\section*{Stable radius of a self-catalysed droplet on a GaP wire: solution key with a wrong attempt}

\subsection*{Problem}

A GaP wire grows upright on a silicon substrate beneath a droplet of liquid gallium. The precursors are trimethylgallium, of molecular mass $m_3=114.8$ amu, and phosphine, of molecular mass $m_5=34.0$ amu. The index 3 marks the group III species and the index 5 the group V species; each molecule carries one atom of its element. The temperature is $T=870$ K and the inlet partial pressure of trimethylgallium is $p_3=0.002$ Pa. The inlet V/III ratio
\begin{equation}
\rho=\frac{p_5}{p_3}
\label{rho}
\end{equation}
is set through the phosphine pressure, to $\rho=60$ in run A and to $\rho=20$ in run B. Both runs start from a tip radius $R_0=40$ nm. Use the following model, to which all numerical results belong.

\begin{enumerate}
\item The droplet is a spherical cap whose base, of radius $R$, covers the flat top of the wire. The contact angle $\beta$, measured through the liquid from the top face, stays at an assumed $120^\circ$. When the droplet gains or loses gallium, the radius of the newly grown wire follows that of the base.

\item The gas at the wire is ideal and Maxwellian at $T$, and it has the inlet partial pressures. Every element of the free surface of the droplet receives the Hertz--Knudsen flux of molecules
\begin{equation}
\Phi_i=\frac{p_i}{\sqrt{2\pi m_i k_BT}},\qquad i=3,5.
\label{flux}
\end{equation}

\item A molecule that strikes the droplet is cracked, that is, releases its gallium or phosphorus atom, with probability $c_i$. The released atom is captured, that is, does not return to the gas, with probability $s_i$. The assumed efficiencies are $c_3=0.8$, $s_3=0.5$, $c_5=0.08$ and $s_5=0.1$, independent of $R$ and $\rho$.

\item Diffusion over the substrate and the side wall brings $q$ gallium atoms to the droplet per unit time and unit length of its perimeter. The assumed value is $q=400\ \mathrm{nm^{-1}\,s^{-1}}$, independent of $R$, of $\rho$ and of the wire length. No phosphorus arrives by this route.

\item Growth is limited by the group V supply: each captured phosphorus atom is built at once into the top face, together with one gallium atom from the droplet. The droplet is therefore treated as pure gallium. The assumed volumes are $\Omega_L=0.02\ \mathrm{nm^3}$ per atom of the liquid and $\Omega_S=0.04\ \mathrm{nm^3}$ per GaP pair of the solid.
\end{enumerate}

Let $j_3$ and $j_5$ be the numbers of atoms captured directly from the gas per unit time and per unit \emph{tip} area, the tip area being $\pi R^2$.

\begin{itemize}
\item[(a)] Find $j_3$, $j_5$ and the elongation rate $v$ in run A.
\item[(b)] Derive the stationary radius $R_s$, decide whether it attracts, and evaluate it in run A.
\item[(c)] Find the time after which the radius in run A equals $(1+\delta)R_s$, with $\delta=0.05$.
\item[(d)] Find the inlet ratio above which a stable radius exists, and describe run B.
\end{itemize}

\subsection*{1. A wrong attempt}

\textbf{This attempt is wrong.} The results that its fault affects carry the superscript w and are not to be used.

The free surface of the cap has the area $g\pi R^2$, where $g=2/(1+\cos\beta)=4$; this correct factor is derived in Section 4. Equation~\eqref{flux} gives $\Phi_3=16.7\ \mathrm{nm^{-2}\,s^{-1}}$, and the direct gallium supply is
\begin{equation}
j_3=g\,c_3s_3\Phi_3=26.7\ \mathrm{nm^{-2}\,s^{-1}}.
\tag{W1}\label{w1}
\end{equation}
The attempt now argues that the inlet carries $\rho$ phosphorus atoms for each gallium atom, so that the phosphorus supply needs no calculation of its own. For run A it writes
\begin{equation}
j_5^{\mathrm w}=\rho\,j_3=1600\ \mathrm{nm^{-2}\,s^{-1}}.
\tag{W2}\label{w2}
\end{equation}
In a stationary droplet the gallium arriving from the gas and across the perimeter equals the gallium built into the crystal:
\begin{equation}
\pi R^2j_3+2\pi Rq=\pi R^2j_5^{\mathrm w}.
\tag{W3}\label{w3}
\end{equation}
Solving for the radius, and counting a volume $\Omega_S$ of solid for each phosphorus atom, the attempt obtains
\begin{equation}
R_s^{\mathrm w}=\frac{2q}{(\rho-1)j_3}=0.508\ \mathrm{nm},
\qquad
v^{\mathrm w}=\Omega_S\,\rho\,j_3=64.0\ \mathrm{nm\,s^{-1}}.
\tag{W4}\label{w4}
\end{equation}
The radius in \eqref{w4} is positive for every $\rho>1$. The attempt concludes that any excess of phosphine at the inlet stabilises the droplet, and that the wire in run B narrows to a stable radius of $1.58$ nm. Both radii, the elongation rate and the threshold $\rho=1$ are wrong.

\subsection*{2. The symptom}

The attempt builds more phosphorus into the wire than the gas releases at the droplet. The number of phosphorus atoms released per unit time and tip area is $g\,c_5\Phi_5$. A capture probability cannot exceed 1, so that, whatever the value of $s_5$,
\begin{equation}
j_5\le g\,c_5\Phi_5 .
\label{ceiling}
\end{equation}
In run A the phosphine pressure is $p_5=0.120$ Pa, and \eqref{flux} gives $\Phi_5=1840\ \mathrm{nm^{-2}\,s^{-1}}$. The ceiling \eqref{ceiling} is then $588\ \mathrm{nm^{-2}\,s^{-1}}$, and the value in \eqref{w2} lies above it. The quotient of the two is the capture probability that the attempt would need:
\begin{equation}
s_5^{\mathrm w}=\frac{\rho\,j_3}{g\,c_5\Phi_5}
=\frac{c_3s_3}{c_5}\sqrt{\frac{m_5}{m_3}}=2.72>1 .
\label{symptom}
\end{equation}
Here $\Phi_5/\Phi_3=\rho\sqrt{m_3/m_5}$ has been used, which follows from \eqref{rho} and \eqref{flux}. The inlet ratio has cancelled, so the attempt violates the conservation of phosphorus by the same factor in both runs.

A limiting case exposes the fault without arithmetic. Neither $c_5$ nor $s_5$ appears in \eqref{w4}. Put $c_5=0$, so that the phosphine leaves the droplet uncracked. No phosphorus is then available, the wire cannot lengthen, and the droplet gains gallium without losing any. Equation~\eqref{w4} nevertheless returns the same finite radius and the same elongation rate as before.

A check of dimensions does not reveal the fault, because $\rho$ and $j_5/j_3$ are both pure numbers. Substituting $R_s^{\mathrm w}$ back into \eqref{w3} does not reveal it either, because that equation already contains the wrong supply.

\subsection*{3. The faulty line}

The faulty line is \eqref{w2}. Line \eqref{w1} is correct, line \eqref{w3} has the correct form, and \eqref{w4} follows from the lines before it. The inlet ratio compares the pressures of two kinds of molecule in the gas, whereas $j_5/j_3$ compares the atoms that the droplet captures. Impingement, cracking and capture lie between the two, and premises 2 and 3 give for each species
\begin{equation}
j_i=g\,c_is_i\,\frac{p_i}{\sqrt{2\pi m_ik_BT}} .
\label{supply}
\end{equation}
In the quotient the factor $g$ and the explicit temperature cancel. The line that replaces \eqref{w2} is
\begin{equation}
\frac{j_5}{j_3}=\kappa\rho,
\qquad
\kappa=\frac{c_5}{c_3}\,\frac{s_5}{s_3}\,\sqrt{\frac{m_3}{m_5}} .
\label{kappa}
\end{equation}
The attempt amounts to setting $\kappa=1$. In the model, cracking contributes the factor $c_5/c_3=0.100$ and capture the factor $s_5/s_3=0.200$. The mass factor $\sqrt{m_3/m_5}=1.84$ acts in the opposite direction, since at equal pressure the lighter molecule strikes the surface more often. The product is
\begin{equation}
\kappa=0.0368.
\label{kappanum}
\end{equation}

\subsection*{4. The mended derivation}

The results of this section hold under premises 1 to 5, with $q>0$ and $0<\beta<\pi$.

\paragraph{Geometry of the cap.}
A cap with base radius $R$ and contact angle $\beta$ is part of a sphere of radius $a=R/\sin\beta$. Let the polar angle $\theta$ run from 0 at the apex to $\beta$ at the rim. The free surface has the area
\begin{equation}
A=\int_0^\beta 2\pi a^2\sin\theta\,d\theta
=2\pi a^2(1-\cos\beta)=g\,\pi R^2,
\qquad g=\frac{2}{1+\cos\beta},
\label{area}
\end{equation}
where the last step uses $\sin^2\beta=(1-\cos\beta)(1+\cos\beta)$. A slice of the cap parallel to the base has radius $a\sin\theta$ and thickness $a\sin\theta\,d\theta$, so the volume is
\begin{equation}
V=\int_0^\beta \pi a^3\sin^3\theta\,d\theta=\frac{\pi}{3}fR^3,
\qquad
f=\frac{(1-\cos\beta)^2(2+\cos\beta)}{\sin^3\beta}.
\label{volume}
\end{equation}
At the assumed contact angle $f=5.20$. The droplet holds $N=V/\Omega_L$ gallium atoms.

\paragraph{Part (a): supplies and elongation rate.}
The gallium supply is that of \eqref{w1}. By \eqref{kappa} the ratio at the droplet in run A is $j_5/j_3=2.21$, and
\begin{equation}
j_3=26.7\ \mathrm{nm^{-2}\,s^{-1}},
\qquad
j_5=58.8\ \mathrm{nm^{-2}\,s^{-1}}.
\label{jnum}
\end{equation}
This $j_5$ is the fraction $s_5$ of the ceiling \eqref{ceiling} and so respects it. In a time $dt$ the droplet captures $\pi R^2j_5\,dt$ phosphorus atoms. They form a layer of thickness $dL$ and volume $\pi R^2\,dL=\Omega_S\pi R^2j_5\,dt$. The tip area cancels, and the wire lengthens at the constant rate
\begin{equation}
v=\frac{dL}{dt}=\Omega_Sj_5=2.35\ \mathrm{nm\,s^{-1}}.
\label{rate}
\end{equation}
This rate vanishes for $c_5=0$, as the limiting case of Section 2 requires.

\paragraph{Part (b): stationary radius and stability.}
The droplet gains gallium from the gas and across its perimeter, and it loses one gallium atom for each captured phosphorus atom:
\begin{equation}
\frac{dN}{dt}=\pi R^2j_3+2\pi Rq-\pi R^2j_5 .
\label{balance}
\end{equation}
At fixed contact angle $f$ is constant, and \eqref{volume} gives $dN/dt=(\pi fR^2/\Omega_L)\,dR/dt$. Dividing \eqref{balance} by $\pi fR^2/\Omega_L$ yields
\begin{equation}
\frac{dR}{dt}=\frac{\Omega_L}{f}\left(\frac{2q}{R}-\Delta\right),
\qquad \Delta=j_5-j_3=(\kappa\rho-1)j_3 .
\label{ode}
\end{equation}
For $\Delta>0$ the right side has one positive zero,
\begin{equation}
\boxed{R_s=\frac{2q}{j_5-j_3}=\frac{2q}{(\kappa\rho-1)\,j_3}}
\label{Rs}
\end{equation}
and \eqref{ode} can be written as
\begin{equation}
\frac{dR}{dt}=\frac{R_s}{\tau}\,\frac{R_s-R}{R},
\qquad
\tau=\frac{fR_s}{\Omega_L\Delta}=\frac{2qf}{\Omega_L\Delta^2}.
\label{relax}
\end{equation}
The radius grows for $R<R_s$ and shrinks for $R>R_s$, so $R_s$ attracts every positive initial radius. The restoring action comes from the different powers of $R$ in \eqref{balance}: the diffusion gain is proportional to $R$, and the net loss over the tip area is proportional to $R^2$. To first order in $R-R_s$, equation \eqref{relax} reads $dR/dt=-(R-R_s)/\tau$, which identifies $\tau$ as the relaxation time.

In run A, $\Delta=32.1\ \mathrm{nm^{-2}\,s^{-1}}$, and
\begin{equation}
R_s=24.9\ \mathrm{nm},\qquad \tau=201\ \mathrm{s}.
\label{Rsnum}
\end{equation}
Since $R_0>R_s$, the wire narrows as it grows. At the stationary radius, diffusion supplies the fraction $2q/(R_sj_5)=1-j_3/j_5=0.546$ of the gallium consumed, and direct capture supplies the rest.

\paragraph{Part (c): approach to the stationary radius.}
Put $x=R/R_s$ and $x_0=R_0/R_s$, with $x_0\ne1$. Equation~\eqref{relax} separates into
\begin{equation}
\frac{dt}{\tau}=\frac{x\,dx}{1-x}=-\left(1+\frac{1}{x-1}\right)dx ,
\label{separate}
\end{equation}
and integration from $x_0$ at $t=0$ gives
\begin{equation}
\frac{t}{\tau}=x_0-x+\ln\frac{x_0-1}{x-1}.
\label{time}
\end{equation}
The logarithm diverges as $x\to1$, so the radius approaches $R_s$ without crossing it. In run A, $x_0=1.61$, and $x=1+\delta$ is reached after
\begin{equation}
t=\tau\left(x_0-1-\delta+\ln\frac{x_0-1}{\delta}\right)=614\ \mathrm{s}.
\label{timenum}
\end{equation}
By \eqref{rate} the wire has lengthened by $vt=1450$ nm in this time.

\paragraph{Part (d): threshold and run B.}
The condition $j_5>j_3$ for a stable radius becomes, by \eqref{kappa},
\begin{equation}
\rho>\rho_c=\frac{1}{\kappa}=27.2.
\label{threshold}
\end{equation}
For $\rho\le\rho_c$ we have $\Delta\le0$, and \eqref{ode} gives $R\,dR/dt\ge2\Omega_Lq/f$. Integration yields
\begin{equation}
R^2\ge R_0^2+\frac{4\Omega_Lq}{f}\,t ,
\label{swell}
\end{equation}
with equality at the threshold. The droplet of the model therefore swells without limit whenever $j_5\le j_3$.

Run B lies below the threshold: its ratio at the droplet is $j_5/j_3=0.735$, although phosphine is in excess at the inlet. For $\Delta<0$ define the length $\lambda=2q/|\Delta|$. Equation~\eqref{ode} becomes $dR/dt=(\Omega_L|\Delta|/f)(R+\lambda)/R$, with the integral
\begin{equation}
t=\frac{f}{\Omega_L|\Delta|}\left(R-R_0-\lambda\ln\frac{R+\lambda}{R_0+\lambda}\right).
\label{timeB}
\end{equation}
In run B, $|\Delta|=7.07\ \mathrm{nm^{-2}\,s^{-1}}$ and $\lambda=113$ nm. The radius reaches $2R_0$ after $505$ s, while the wire lengthens at $0.784\ \mathrm{nm\,s^{-1}}$. The wire widens towards its top and has no stationary radius.

\subsection*{5. The size of the error}

The attempt overestimates $j_5$ and $v$ by the factor $1/\kappa=27.2$, and it underestimates the threshold by the same factor. The radius depends on the difference $j_5-j_3$, so its error is a different one. For $\rho>\rho_c$, equations \eqref{w4} and \eqref{Rs} give
\begin{equation}
\frac{R_s}{R_s^{\mathrm w}}=\frac{\rho-1}{\kappa\rho-1}
=\frac{1}{\kappa}+\frac{1-\kappa}{\kappa(\kappa\rho-1)} .
\label{error}
\end{equation}
For $\kappa<1$ the last term is positive. The error factor thus exceeds $1/\kappa$, tends to $1/\kappa$ as $\rho\to\infty$, and diverges as $\rho$ falls to $\rho_c$. Raising the phosphine pressure does not remove the error. In run A the attempt's radius is too small by a factor of $49.0$. By \eqref{relax}, $\tau$ is proportional to $\Delta^{-2}$, so the relaxation time calculated from \eqref{w2} is too short by the square of this factor.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended result\\
\hline
$j_5/j_3$, run A & $60$ & $2.21$\\
$v$ in $\mathrm{nm\,s^{-1}}$, run A & $64.0$ & $2.35$\\
$R_s$ in nm, run A & $0.508$ & $24.9$\\
$\tau$ in s, run A & $0.0839$ & $201$\\
Threshold inlet ratio & $1$ & $27.2$\\
$j_5/j_3$, run B & $20$ & $0.735$\\
$R_s$ in nm, run B & $1.58$ & none\\
\hline
\end{tabular}
\end{center}

Throughout the interval $1<\rho\le\rho_c$, which contains run B, the error is one of kind: the attempt predicts a stable wire where the droplet swells without limit.

The fault also carries over to the choice of an inlet ratio for a target radius $R_*$. Solving \eqref{Rs} for $\rho$ gives
\begin{equation}
\rho=\frac{1}{\kappa}\left(1+\frac{2q}{j_3R_*}\right).
\label{design}
\end{equation}
For $R_*=20$ nm the required ratio is $68.0$. The attempt, with $\kappa=1$, prescribes $2.50$. That setting produces $j_5/j_3=0.0919$ at the droplet, which is below 1, so the droplet swells instead of settling at the target.

The same slip can be made from the phosphorus side, by calculating $j_5$ correctly and putting $j_5/\rho$ in place of $j_3$. The resulting radius $\tilde R_s^{\mathrm w}$ and its error factor for $\rho>\rho_c$ are
\begin{equation}
\tilde R_s^{\mathrm w}=\frac{2q}{j_5(1-1/\rho)},
\qquad
\frac{R_s}{\tilde R_s^{\mathrm w}}=\frac{\kappa(\rho-1)}{\kappa\rho-1}.
\label{variant}
\end{equation}
This version respects the ceiling \eqref{ceiling} and gives the correct elongation rate. Its gallium supply, however, is $j_5/\rho=\kappa j_3$, which contradicts \eqref{supply}. In run A it gives $13.8$ nm, too small by a factor of $1.80$. It also keeps the false threshold $\rho=1$, and so assigns a stable radius of $42.9$ nm to run B, in which by \eqref{swell} the radius grows without limit.

The comparison of the mended radius \eqref{Rs} with the wrong radii \eqref{w4} and \eqref{variant} is plotted against the inlet ratio above the threshold $\rho_c=27.2$, at fixed $p_3=0.002$ Pa and $T=870$ K and with the assumed parameters unchanged. The mended radius rises steeply as $\rho$ falls towards $\rho_c$, whereas neither wrong curve shows any sign of this threshold. At large $\rho$ the radius $\tilde R_s^{\mathrm w}$ approaches $R_s$, but $R_s^{\mathrm w}$ remains too small by a factor of more than $1/\kappa=27.2$.

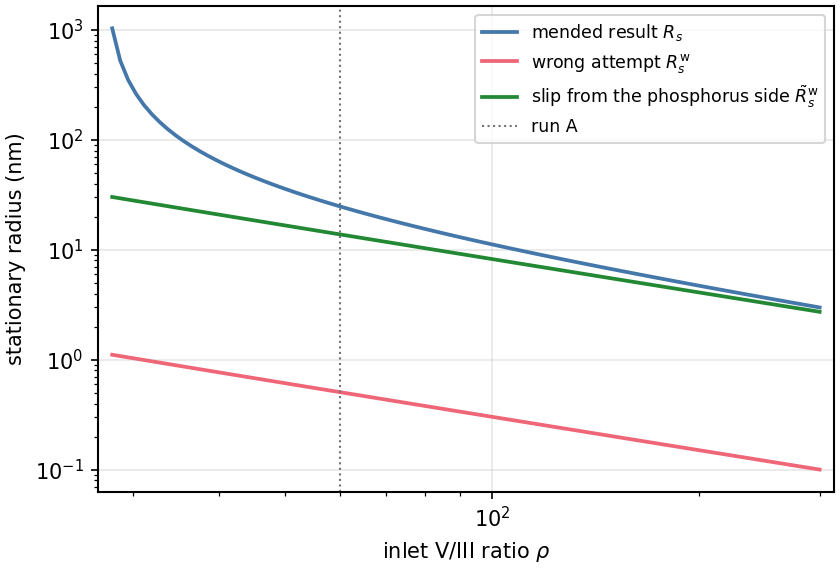

